# Oxygen overshoot during catalytic peroxide removal

Water with dissolved hydrogen peroxide, oxygen and hydrogen flows through a catalyst bed. Let $P$, $O$ and $H$ be their concentrations as amounts of substance per volume of water, with the index 0 at the inlet, $P_0>0$ and $O_0\ge 0$. The premises are:

1. The flow is steady plug flow with constant volumetric rate $Q$. Composition is uniform over each cross-section, and there is no mixing along the bed.
2. Peroxide reacts by $\mathrm{H_2O_2}\to\mathrm{H_2O}+\tfrac12\mathrm{O_2}$ alone, at the rate $k_1P$ per bed volume.
3. Oxygen is removed by $\mathrm{O_2}+2\,\mathrm{H_2}\to 2\,\mathrm{H_2O}$ alone, at the rate $k_2O$ per bed volume, with hydrogen in excess.
4. Temperature and catalyst are uniform, so $k_1$ and $k_2$ are positive constants. All three species stay dissolved.

The result, for $k_1\neq k_2$, is

$$O(t)=O_0e^{-k_2t}+\frac{k_1P_0}{2(k_2-k_1)}\left(e^{-k_1t}-e^{-k_2t}\right),$$

and oxygen first rises if and only if $k_1P_0>2k_2O_0$. The comments below take this statement piece by piece.

## Comment 1. On "t": a position written as a time

Let $V$ be the bed volume between the inlet and a given cross-section. In the steady state, what enters a slice $dV$ minus what leaves it equals what reacts there:

$$Q\,P(V)-Q\,P(V+dV)=k_1P\,dV .$$

Division by $dV$ gives $Q\,dP/dV=-k_1P$. With $t=V/Q$ this becomes

$$\frac{dP}{dt}=-k_1P,\qquad P=P_0e^{-k_1t}.$$

Thus $t$ is the empty-bed residence time up to that cross-section. Nothing changes with clock time at a fixed place; the "rise" of oxygen is a rise along the bed.

The rate constants must match this choice of time. If they are referred to the liquid volume instead, with void fraction $\varepsilon$, they become $k_i/\varepsilon$, while the liquid residence time is $\varepsilon t$. The products $k_it$ and the ratio $k_1/k_2$ are unchanged, and so is the oxygen concentration at each cross-section.

## Comment 2. On "half a mole": the factor belongs to amounts

Each mole of decomposed peroxide supplies half a mole of oxygen. The same slice balance, now with a source and a sink, gives

$$\frac{dO}{dt}=\tfrac12k_1P-k_2O .$$

For mass concentrations $p=M_PP$ and $o=M_OO$, where $M_P$ and $M_O$ are the molar masses of peroxide and oxygen, multiplication by $M_O$ gives

$$\frac{do}{dt}=\frac{M_O}{2M_P}\,k_1p-k_2o .$$

The factor $\tfrac12$ is then replaced by $M_O/(2M_P)=$ 0.470. The condition for a rise becomes $k_1p_0>(2M_P/M_O)\,k_2o_0$, with $2M_P/M_O=$ 2.13.

## Comment 3. On "gives": the integration

Insert $P=P_0e^{-k_1t}$ into the oxygen balance, move the sink to the left and multiply by $e^{k_2t}$. The left side is then the derivative of a product:

$$\frac{d}{dt}\left(Oe^{k_2t}\right)=\tfrac12k_1P_0\,e^{(k_2-k_1)t}.$$

Integrate from 0 to $t$, using $O(0)=O_0$, and multiply by $e^{-k_2t}$:

$$O(t)=O_0e^{-k_2t}+\tfrac12k_1P_0\,e^{-k_2t}\int_0^te^{(k_2-k_1)s}\,ds .$$

For $k_1\ne k_2$ the integral is $\left(e^{(k_2-k_1)t}-1\right)/(k_2-k_1)$. Multiplied by $e^{-k_2t}$, it becomes $\left(e^{-k_1t}-e^{-k_2t}\right)/(k_2-k_1)$, which is the stated result.

The integral form has a direct reading. Oxygen formed at residence time $s$ amounts to $\tfrac12k_1P_0e^{-k_1s}ds$, and the fraction $e^{-k_2(t-s)}$ of it survives to $t$. The second term of the result adds up these survivors.

## Comment 4. On the denominator: its sign and its zero

If $k_1>k_2$, the denominator $k_2-k_1$ is negative. The difference $e^{-k_1t}-e^{-k_2t}$ is then negative too, so the peroxide term stays positive for $t>0$. The integral in Comment 3 shows this without separate cases, because its integrand is positive.

If $k_1=k_2=k$, the integrand equals 1 and the integral equals $t$. Hence

$$O(t)=\left(O_0+\tfrac12kP_0t\right)e^{-kt}.$$

The zero of the denominator therefore marks a change of form, not a divergence of the concentration.

## Comment 5. On "first rises": one turn at most

At the inlet the balance reads

$$\left.\frac{dO}{dt}\right|_{0}=\tfrac12k_1P_0-k_2O_0 ,$$

which is positive exactly when $k_1P_0>2k_2O_0$. This fixes the start of the profile. What follows needs one more step.

Write $S=dO/dt$ and differentiate the oxygen balance, using $dP/dt=-k_1P$:

$$\frac{dS}{dt}=-\tfrac12k_1^2P-k_2S .$$

Multiplication by $e^{k_2t}$ gives

$$\frac{d}{dt}\left(Se^{k_2t}\right)=-\tfrac12k_1^2P_0\,e^{(k_2-k_1)t}<0 .$$

So $Se^{k_2t}$ decreases strictly, and $S$ has the same sign as this product. Two cases follow:

- If $k_1P_0\le 2k_2O_0$, then $S(0)\le0$ and $S<0$ for every $t>0$. Oxygen falls from the inlet onwards. The case of equality belongs here.
- If $k_1P_0>2k_2O_0$, oxygen rises at first. It cannot rise forever, since the solution tends to zero as $t\to\infty$. Hence $S$ changes sign once, and the profile has a single maximum.

The inequality is thus the full condition for an overshoot, not merely a statement about the first slice. For $O_0=0$ it holds for all positive $k_1$, $k_2$ and $P_0$.

## Comment 6. Where the maximum lies

Take $k_1\ne k_2$ and set $A=k_1P_0/[2(k_2-k_1)]$. Then

$$O=Ae^{-k_1t}+(O_0-A)e^{-k_2t}.$$

Setting the derivative to zero gives $k_1Ae^{-k_1t}=k_2(A-O_0)e^{-k_2t}$. Division by $k_1Ae^{-k_2t}$ leaves

$$e^{(k_2-k_1)t_*}=\frac{k_2}{k_1}\left(1-\frac{O_0}{A}\right),$$

and therefore

$$t_*=\frac{1}{k_2-k_1}\ln\left\{\frac{k_2}{k_1}\left[1-\frac{2(k_2-k_1)O_0}{k_1P_0}\right]\right\}.$$

When the overshoot condition holds, Comment 5 guarantees that a positive stationary point exists, so the logarithm is real and $t_*>0$. For equal constants, differentiation of the form in Comment 4 gives $t_*=(1-2O_0/P_0)/k$.

## Comment 7. How high the maximum is

At $t_*$ the derivative vanishes, so production equals removal: $\tfrac12k_1P=k_2O$. This gives the height without inserting $t_*$ into both exponentials of the solution:

$$O_{\max}=\frac{k_1P_0}{2k_2}\,e^{-k_1t_*}.$$

For fully degassed water, $O_0=0$, Comment 6 gives $t_*=\ln(k_2/k_1)/(k_2-k_1)$. Then $e^{-k_1t_*}=(k_1/k_2)^{k_1/(k_2-k_1)}$, and the prefactor $k_1/k_2$ raises the exponent by 1:

$$O_{\max}=\frac{P_0}{2}\left(\frac{k_1}{k_2}\right)^{k_2/(k_2-k_1)}\qquad(O_0=0).$$

In that case the height is proportional to the peroxide feed, and its ratio to $P_0$ depends on $k_1/k_2$ alone.

Degassing acts on one term of the solution. Lowering $O_0$ lowers $O(t)$ by $e^{-k_2t}$ times the change, at every $t$. The peroxide term remains. Degassing upstream therefore lowers the oxygen profile, yet it also makes the condition for a rise easier to satisfy.

## Comment 8. Oxygen rises while the total oxidant falls

Count dissolved oxygen together with the oxygen that the remaining peroxide can still release:

$$T=O+\tfrac12P .$$

Adding the oxygen balance and half the peroxide balance cancels the decomposition terms:

$$\frac{dT}{dt}=-k_2O\le0 .$$

The overshoot is a conversion from one term of $T$ to the other. It also has a ceiling: $O\le T\le O_0+\tfrac12P_0$.

Both $O$ and $P$ tend to zero in a long bed, so integration over all $t$ gives

$$\int_0^\infty k_2O\,dt=O_0+\tfrac12P_0 .$$

Each mole of oxygen removed consumes two moles of hydrogen. Complete removal thus needs the amount $2O_0+P_0$ of hydrogen per volume of water. A dose of $2O_0$, based on inlet oxygen alone, omits the peroxide.

## Comment 9. On "excess hydrogen": a bound for the constant $k_2$

Suppose that the removal rate is $k_3HO$, first order in hydrogen as well, and set $k_2=k_3H_0$. The actual coefficient is then $\kappa=k_3H$, which falls along the bed.

The balances $dH/dt=-2\kappa O$ and $dT/dt=-\kappa O$ show that $H-2T$ is constant. With $T\ge0$ this yields

$$H=H_0-2(T_0-T)\ge H_0-2O_0-P_0 .$$

Define $f=(2O_0+P_0)/H_0$ and require $f<1$. Hydrogen then stays positive and cannot increase, so

$$(1-f)k_2\le\kappa\le k_2 .$$

The oxygen profile inherits this bracket. Let $O_a$ and $O_b$ solve the oxygen balance with coefficients $\kappa_a\le\kappa_b$ and the same inlet values. Their difference $D=O_a-O_b$ obeys

$$\frac{dD}{dt}=-\kappa_aD+(\kappa_b-\kappa_a)O_b .$$

The last term is not negative and $D(0)=0$. The integrating factor $\exp\left(\int_0^t\kappa_a\,ds\right)$ therefore gives $D\ge0$. The smaller coefficient leaves at least as much oxygen at every point.

Hence the profile with hydrogen consumption lies between the two constant-coefficient solutions for $k_2$ and $(1-f)k_2$. Its maximum lies between their maxima. "Excess" means that $f$ is small enough for this bracket to be as narrow as the task requires.

## Comment 10. Which rate governs the end of the bed

The form with $A$ in Comment 6 contains two exponentials, and the smaller constant governs the tail.

- If $k_1<k_2$, slow peroxide decay keeps feeding oxygen. Division by $P$ gives $O/P\to k_1/[2(k_2-k_1)]$ as $t\to\infty$, so both species end with the decay constant $k_1$.
- If $k_2<k_1$, peroxide disappears first. Then $Oe^{k_2t}\to O_0+k_1P_0/[2(k_1-k_2)]$, and $O/P$ grows without bound.

In the second case a low peroxide reading at the outlet does not establish that oxygen has been removed to the same degree.

## Comment 11. A numerical illustration: degassed water with peroxide

A model stream contains 20 mg/m³ of peroxide and 0.5 mg/m³ of oxygen; 1 mg/m³ equals 1 µg/L. Hydrogen is dosed to 20 mg/m³. The flow is 0.002 m³/s through a bed of 0.06 m³, so the outlet lies at $t=V/Q=$ 30 s. The rate constants are assumed: $k_1=$ 0.3 s⁻¹ and $k_2=$ 0.15 s⁻¹, the latter at the inlet hydrogen concentration. The results are those of this model.

**Condition.** Conversion to amounts uses the molar masses. The ratio $k_1P_0/(2k_2O_0)$ is 37.6. It exceeds 1, so oxygen first rises.

**Maximum.** The argument of the logarithm in Comment 6 is 0.513, and $k_2-k_1$ is −0.150 s⁻¹. This gives $t_*=$ 4.45 s. Comment 7 then gives a maximum of 4.96 mg/m³ of oxygen, which is 9.91 times the inlet value.

**Return to the inlet value.** After its maximum the profile falls strictly towards zero, so $O(t)=O_0$ has one positive root. Solved numerically, it is $t_r=$ 24.2 s.

| Position | $t$ (s) | Share of bed passed (%) | Peroxide (mg/m³) | Oxygen (mg/m³) |
|---|---:|---:|---:|---:|
| Inlet | 0 | 0 | 20 | 0.5 |
| Oxygen maximum | 4.45 | 14.8 | 5.27 | 4.96 |
| Return to inlet oxygen | 24.2 | 80.6 | 0.0141 | 0.5 |
| Outlet | 30 | 100 | 0.00247 | 0.212 |

**Hydrogen.** Complete removal would consume the fraction $f=$ 0.0624 of the dose. If removal is first order in hydrogen, Comment 9 places the maximum between 4.96 and 5.08 mg/m³. The outlet oxygen lies between 0.212 and 0.266 mg/m³, below the inlet value at both ends of the bracket.

In this model with constant $k_2$, a bed cut off anywhere before $t_r$ delivers more oxygen than it receives, although its peroxide concentration has fallen. The full bed passes the maximum and delivers less of both.

The residence time $t$ runs from the inlet to the outlet of the full bed in the plot of the oxygen concentration, with $k_1=$ 0.3 s⁻¹, $k_2=$ 0.15 s⁻¹ and inlet concentrations of 20 mg/m³ peroxide and 0.5 mg/m³ oxygen held fixed. Oxygen climbs steeply to its maximum, then falls more gradually and drops below the inlet value only after $t_r=$ 24.2 s.

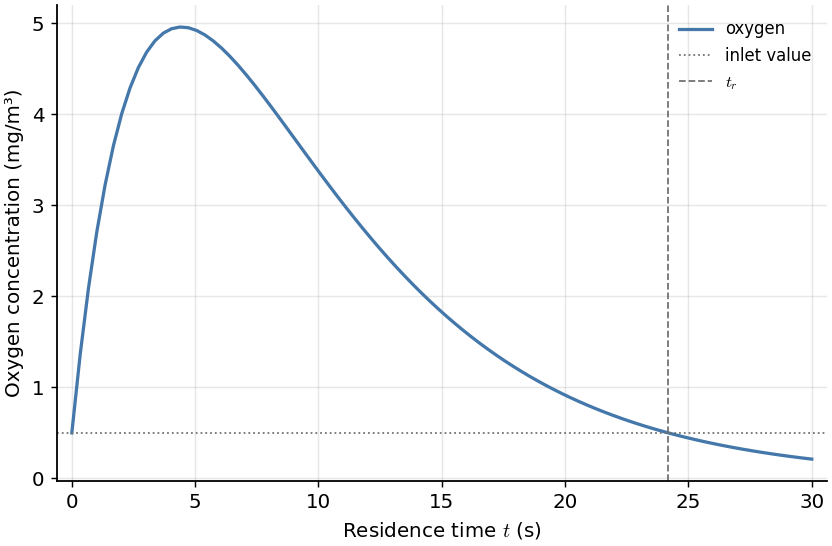

